\section*{Matched arc with no first higher-order mode to leading order}

\paragraph{Statement.} A slab waveguide of core index $n$ and width $W$ carries its fundamental mode TE$_0$ into a circular arc of centre-line radius $R$ and length $L$. Both ends of the arc join straight guides abruptly. Behind the arc, the fraction of the power found in TE$_1$ is
\begin{equation}
P_1=4f\sin^2\frac{\Delta\beta\,L}{2},\qquad
f=\left(\frac{32\,\beta^2W^3}{27\,\pi^4R}\right)^2 ,
\label{eq:main}
\end{equation}
where $\beta=2\pi n/\lambda$ is the wavenumber in the core, $\lambda$ is the vacuum wavelength, and $\Delta\beta=\beta_0-\beta_1$ is the difference of the propagation constants of the straight guide. The fraction vanishes at this order for the matched lengths
\begin{equation}
L_m=\frac{2\pi m}{\Delta\beta},\qquad m=1,2,3,\dots
\label{eq:match}
\end{equation}

\paragraph{Premises.} The field vanishes at the side walls (tight confinement), the guide is lossless, and all waves run forward. The quantities $W/R$, $\eta=(\pi/\beta W)^2$, $f$ and $f\,\Delta\beta L$ are small against 1. The coupling strength is taken to leading order in $\eta$. The phase $\Delta\beta L$ keeps the full difference $\beta_0-\beta_1$, because the length multiplies it.

\paragraph{Conventions.} Fields vary as $e^{-i\omega t}$, so forward waves vary as $e^{+i\beta_m s}$ with arc length $s$. The coordinate $x$ runs outward from the centre line, and the walls lie at $x=\pm W/2$. In a TE mode the electric field $E$ is normal to the plane of the bend and hence parallel to the side walls.

\subsection*{Problem 1. Modes of the straight guide}
Find the two lowest modes and the difference of their propagation constants to leading order in $\eta$.

\paragraph{Solution.} The normalised modes are
\begin{equation}
\phi_0=\sqrt{\frac2W}\cos\frac{\pi x}{W},\qquad
\phi_1=\sqrt{\frac2W}\sin\frac{2\pi x}{W},
\label{eq:modes}
\end{equation}
and the propagation constants obey
\begin{equation}
\beta_m^2=\beta^2-\frac{(m+1)^2\pi^2}{W^2},\qquad
\Delta\beta\simeq\frac{3\pi^2}{2\beta W^2}.
\label{eq:db}
\end{equation}

\emph{Proof.} In the straight guide $\partial_s^2E+\partial_x^2E+\beta^2E=0$. Inserting $E=\phi_m(x)e^{i\beta_ms}$ gives $\phi_m''=-(\beta^2-\beta_m^2)\phi_m$. With $\phi_m(\pm W/2)=0$, a whole number $m+1$ of half waves fits across the width, which fixes $\beta_m$. The prefactor $\sqrt{2/W}$ makes the integral of $\phi_m^2$ equal to 1. Writing the two constants with $\eta$,
\begin{equation}
\Delta\beta=\beta\left(\sqrt{1-\eta}-\sqrt{1-4\eta}\right)
=\frac{3}{2}\beta\eta+O(\beta\eta^2),
\end{equation}
and $\beta\eta=\pi^2/(\beta W^2)$ yields the second part of (\ref{eq:db}).

\subsection*{Problem 2. Curvature as a tilt of the index}
Show that a weak bend adds the term $(2\beta^2x/R)E$ to the wave equation. Find its matrix element between TE$_0$ and TE$_1$, and the relative size of the terms left out.

\paragraph{Solution.} To first order in $1/R$ and leading order in $\eta$,
\begin{equation}
\partial_s^2E+\partial_x^2E+\beta^2\left(1+\frac{2x}{R}\right)E=0,
\label{eq:tilt}
\end{equation}
with
\begin{equation}
x_{10}=\int_{-W/2}^{W/2}\phi_1\,x\,\phi_0\,dx=\frac{16W}{9\pi^2}.
\label{eq:x10}
\end{equation}
The terms left out multiply the TE$_0$--TE$_1$ element by $1-\frac74\eta$.

\emph{Proof.} Put $h=1+x/R$, so that the radius is $Rh$ and the angle is $s/R$. The Helmholtz equation in polar coordinates, multiplied by $h^2$, reads
\begin{equation}
\partial_s^2E+h^2\left(\partial_x^2E+\beta^2E\right)+\frac hR\,\partial_xE=0 .
\end{equation}
To first order in $1/R$, the curvature adds
\begin{equation}
\frac{2x}{R}\left(\partial_x^2+\beta^2\right)E+\frac1R\,\partial_xE
\label{eq:pert}
\end{equation}
to the equation of the straight guide.

For the matrix element, set $u=\pi x/W$ and use $2\sin2u\cos u=\sin3u+\sin u$:
\begin{equation}
x_{10}=\frac{W}{\pi^2}\int_{-\pi/2}^{\pi/2}u\,(\sin3u+\sin u)\,du
=\frac{W}{\pi^2}\left(-\frac29+2\right)=\frac{16W}{9\pi^2}.
\end{equation}

Now let (\ref{eq:pert}) act on $\phi_0$ and project on $\phi_1$. The part with $\beta^2$ gives $2\beta^2x_{10}/R$. The second derivative gives $-(\pi/W)^2\phi_0$, which is a relative change of $-\eta$. The first derivative has the element
\begin{equation}
\int_{-W/2}^{W/2}\phi_1\,\phi_0'\,dx=-\frac{8}{3W}=-\frac{3\pi^2}{2W^2}\,x_{10},
\end{equation}
which is a relative change of $-\frac34\eta$. The sum is $-\frac74\eta$. Dropping it leaves (\ref{eq:tilt}).

\subsection*{Problem 3. Amplitude equation and coupling}
Derive the equation for the TE$_1$ amplitude in the arc, and express the ratio of coupling to mismatch through $\beta$, $W$ and $R$.

\paragraph{Solution.} With $E=\sum_m b_m(s)\,\phi_m(x)\,e^{i\beta_ms}$ and unit input in TE$_0$, to first order in $1/R$,
\begin{equation}
\frac{db_1}{ds}=i\kappa\,e^{i\Delta\beta s},\qquad
\kappa=\frac{\beta x_{10}}{R}=\frac{16\,\beta W}{9\pi^2R},
\label{eq:cme}
\end{equation}
and to leading order in $\eta$
\begin{equation}
\frac{\kappa}{\Delta\beta}=\frac{32\,\beta^2W^3}{27\,\pi^4R}=\sqrt f .
\label{eq:ratio}
\end{equation}

\emph{Proof.} Insert the expansion into (\ref{eq:tilt}) and project on $\phi_m$:
\begin{equation}
b_m''+2i\beta_mb_m'+\frac{2\beta^2}{R}\sum_n x_{mn}\,b_n\,e^{i(\beta_n-\beta_m)s}=0 .
\end{equation}
The amplitude $b_1$ is driven at the rate $\Delta\beta$, so $b_1''$ is smaller than $2\beta_1b_1'$ by the factor $\Delta\beta/(2\beta_1)$. By (\ref{eq:db}) this factor is of order $\eta$, and $b_1''$ is dropped. To the same order $\beta^2/\beta_1=\beta$.

At the entrance $b_0=1$ and all other amplitudes are zero. Inside the arc the other amplitudes are themselves of order $1/R$, so their action on $b_1$ is of order $1/R^2$. The diagonal elements $x_{mm}$ vanish because $x\phi_m^2$ is odd. What remains is (\ref{eq:cme}). Division by (\ref{eq:db}) gives
\begin{equation}
\frac{\kappa}{\Delta\beta}=\frac{16\,\beta W}{9\pi^2R}\cdot\frac{2\beta W^2}{3\pi^2},
\end{equation}
which is (\ref{eq:ratio}).

\subsection*{Problem 4. Power in TE$_1$ behind the arc}
Integrate the amplitude equation, prove (\ref{eq:main}) and (\ref{eq:match}), and identify the part played by each end of the arc.

\paragraph{Solution.} The amplitude behind the arc is
\begin{equation}
b_1(L)=\sqrt f\left(e^{i\Delta\beta L}-1\right).
\label{eq:b1}
\end{equation}
Each junction contributes an amplitude of magnitude $\sqrt f$. At a matched length the two contributions cancel.

\emph{Proof.} Integrating (\ref{eq:cme}) from $b_1(0)=0$ gives $(\kappa/\Delta\beta)(e^{i\Delta\beta L}-1)$, which is (\ref{eq:b1}). The power of a mode is proportional to $\beta_m|b_m|^2$, and $\beta_1/\beta_0=1$ to leading order in $\eta$. Hence
\begin{equation}
P_1=|b_1(L)|^2=f\left|e^{i\Delta\beta L}-1\right|^2=4f\sin^2\frac{\Delta\beta L}{2}.
\end{equation}
For $f>0$ and $L>0$ this is zero when $\Delta\beta L$ is a positive multiple of $2\pi$.

The two terms of (\ref{eq:b1}) have a direct meaning. Restricted to TE$_0$ and TE$_1$, first-order perturbation theory gives the modes of the bend as $\psi_0=\phi_0+\sqrt f\,\phi_1$ and $\psi_1=\phi_1-\sqrt f\,\phi_0$. At the entrance $\phi_0=\psi_0-\sqrt f\,\psi_1$, so a power fraction $f$ enters the higher bend mode. At the exit, $\psi_0$ contributes $\sqrt f\,e^{i\beta_0L}$ to TE$_1$ and $\psi_1$ contributes $-\sqrt f\,e^{i\beta_1L}$. Taking out the factor $e^{i\beta_1L}$ reproduces (\ref{eq:b1}).

\subsection*{Problem 5. How many beats the first-order result allows}
Keep TE$_0$ and TE$_1$, and let TE$_1$ act back on TE$_0$. Find $P_1$ for any $f$, and the residue at $\Delta\beta L=2\pi m$.

\paragraph{Solution.} In this two-mode model
\begin{equation}
P_1=\frac{4f}{1+4f}\,\sin^2\left(\frac{\Delta\beta L}{2}\sqrt{1+4f}\right),
\label{eq:two}
\end{equation}
and for $mf\ll1$ the residue at the length (\ref{eq:match}) is
\begin{equation}
P_1(L_m)\simeq16\pi^2m^2f^3 .
\label{eq:res}
\end{equation}

\emph{Proof.} With $a_0=b_0$ and $a_1=b_1e^{-i\Delta\beta s}$ the coupled equations are
\begin{equation}
a_0'=i\kappa a_1,\qquad a_1'=i\kappa a_0-i\Delta\beta\,a_1 .
\end{equation}
Eliminating $a_0$ gives $a_1''+i\Delta\beta\,a_1'+\kappa^2a_1=0$. The substitution $a_1=e^{-i\Delta\beta s/2}y$ turns this into
\begin{equation}
y''+\frac{\Omega^2}{4}\,y=0,\qquad \Omega^2=\Delta\beta^2+4\kappa^2 .
\end{equation}
From $y(0)=0$ and $y'(0)=i\kappa$ follows $y=(2i\kappa/\Omega)\sin(\Omega s/2)$. Then $P_1=|y(L)|^2$ with $\kappa^2=f\Delta\beta^2$ is (\ref{eq:two}).

At $\Delta\beta L=2\pi m$ the argument of the sine is $\pi m\sqrt{1+4f}\simeq\pi m+2\pi mf$. The squared sine is therefore $(2\pi mf)^2$, and multiplication by $4f$ gives (\ref{eq:res}). The shift of the argument grows in proportion to $f\,\Delta\beta L$, which is why the premises ask for this product to be small and not for $f$ alone.

\subsection*{Problem 6. Design length and tolerances}
Write $L_m$ in terms of $n$, $W$ and $\lambda$. Find the TE$_1$ power left by a small length error $\delta L$, and by a small width error $\delta W$ that is uniform along the arc.

\paragraph{Solution.} To leading order in $\eta$
\begin{equation}
L_m\simeq\frac{8\,n\,m\,W^2}{3\lambda},
\label{eq:design}
\end{equation}
and the residues are
\begin{equation}
P_1\simeq f\,(\Delta\beta\,\delta L)^2,\qquad
P_1\simeq f\left(4\pi m\,\frac{\delta W}{W}\right)^2 .
\label{eq:tol}
\end{equation}

\emph{Proof.} Inserting (\ref{eq:db}) into (\ref{eq:match}) gives $L_m\simeq4m\beta W^2/(3\pi)$, and $\beta=2\pi n/\lambda$ turns this into (\ref{eq:design}). The radius has dropped out. It sets $f$ and the turning angle $\theta_m=L_m/R$, but not the matched length.

Let the phase be $\Delta\beta L=2\pi m+\delta\varphi$ with $|\delta\varphi|\ll1$. Then (\ref{eq:main}) gives $P_1\simeq f\,\delta\varphi^2$. A length error produces $\delta\varphi=\Delta\beta\,\delta L$. A width error at fixed $n$, $\lambda$ and $L$ acts through $\Delta\beta\propto W^{-2}$, so $\delta\varphi=-4\pi m\,\delta W/W$. Both parts of (\ref{eq:tol}) follow.

\subsection*{Problem 7. A wide silicon strip with a gentle bend}
A silicon strip is 2 $\mu$m wide and bends with a radius of 500 $\mu$m at a wavelength of 1.55 $\mu$m. Model it as a hard-walled slab with an assumed in-plane index of 3, which stands for core material and vertical confinement together. Find the matched arcs, the largest TE$_1$ fraction that an unmatched arc can leave, and the effect of errors of 1 $\mu$m in length and 20 nm in width.

\paragraph{Solution.} The shortest matched arc of this model strip is 20.2 $\mu$m long and turns the light by 2.32 degrees. An arc half as long leaves the largest fraction, $4f$, which is 3320 parts per million.

\emph{Proof.} The core wavenumber is $\beta=$ 12.16 $\mu$m$^{-1}$, and $\eta=$ 0.0167. The first part of (\ref{eq:db}) gives $\beta_0=$ 12.059 $\mu$m$^{-1}$ and $\beta_1=$ 11.748 $\mu$m$^{-1}$, so $\Delta\beta=$ 0.311 $\mu$m$^{-1}$. Equation (\ref{eq:match}) then yields these arcs:

\begin{center}
\begin{tabular}{ccc}
$m$ & $L_m$ ($\mu$m) & $\theta_m$ (degrees)\\ \hline
1 & 20.2 & 2.32\\
2 & 40.4 & 4.63\\
3 & 60.6 & 6.95
\end{tabular}
\end{center}

The leading-order formula (\ref{eq:design}) gives 20.6 $\mu$m for $m=1$. From (\ref{eq:main}), $\sqrt f=$ 0.0288 and $f$ is 829 parts per million. For the longest arc in the table, $f\,\Delta\beta L=$ 0.0156, so the premises on $f$ and $f\,\Delta\beta L$ hold.

Does a gentler bend need a different matched length? The plot shows $P_1$ from (\ref{eq:main}) against the arc length for three bend radii, with the strip width 2 $\mu$m, the index 3 and the wavelength 1.55 $\mu$m held fixed. A larger radius lowers the peak, but all three curves return to zero at the same length, $L_1=$ 20.2 $\mu$m.

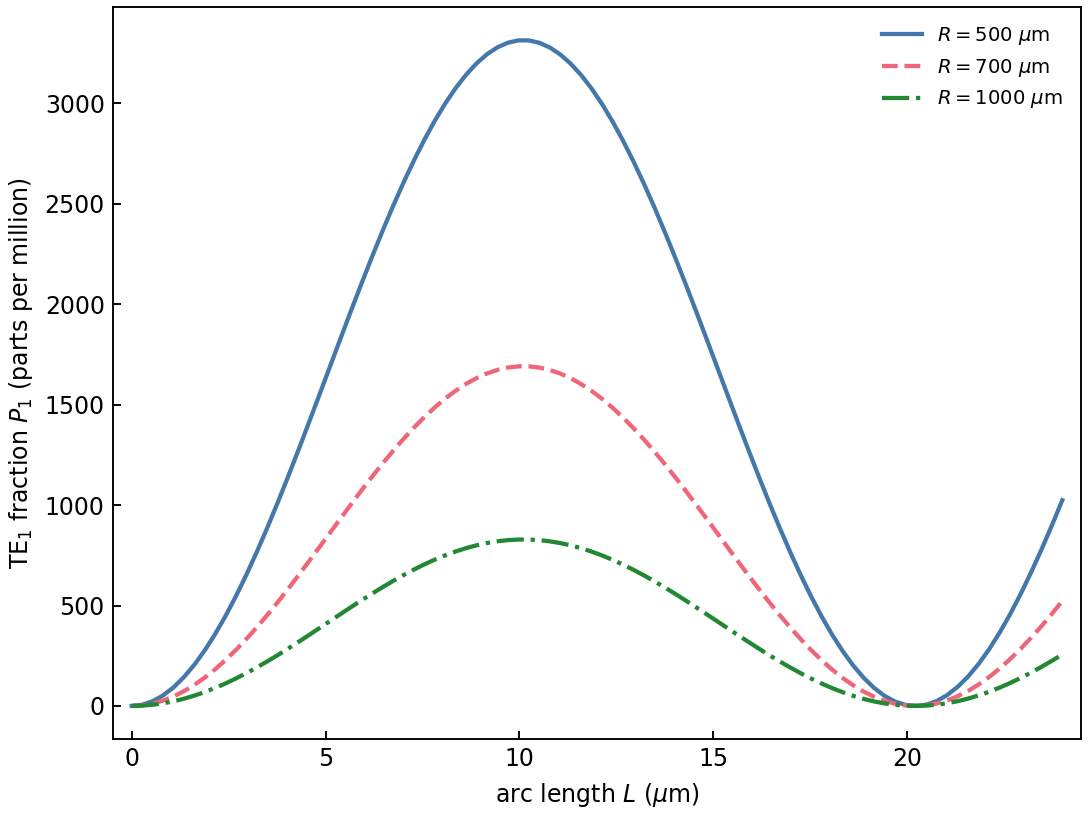

For $m=1$, (\ref{eq:tol}) gives a residue of 80.1 parts per million for the length error and 13.1 parts per million for the width error.

\emph{Check with more modes.} Keep the six lowest modes with couplings $\beta x_{mn}/R$. With $p=m+1$, $q=n+1$ and suitable signs of the modes, the integral of Problem 2 becomes
\begin{equation}
x_{mn}=\frac{2W}{\pi^2}\left[\frac1{(p-q)^2}-\frac1{(p+q)^2}\right]
=\frac{8pq\,W}{\pi^2(p^2-q^2)^2}
\end{equation}
for odd $m+n$, and zero for even $m+n$. The amplitudes $a_m=b_me^{i\beta_ms}$ obey $a_m'=i\beta_ma_m+i(\beta/R)\sum_nx_{mn}a_n$, which a matrix exponential solves to all orders in $1/R$. After half the matched length this gives a TE$_1$ fraction of 3170 parts per million, against 3320 from (\ref{eq:main}). After the full matched length it gives 34 parts per billion, less than a thousandth of $4f$. The matched arc thus returns the light to the straight guide with its TE$_1$ content cancelled to that level.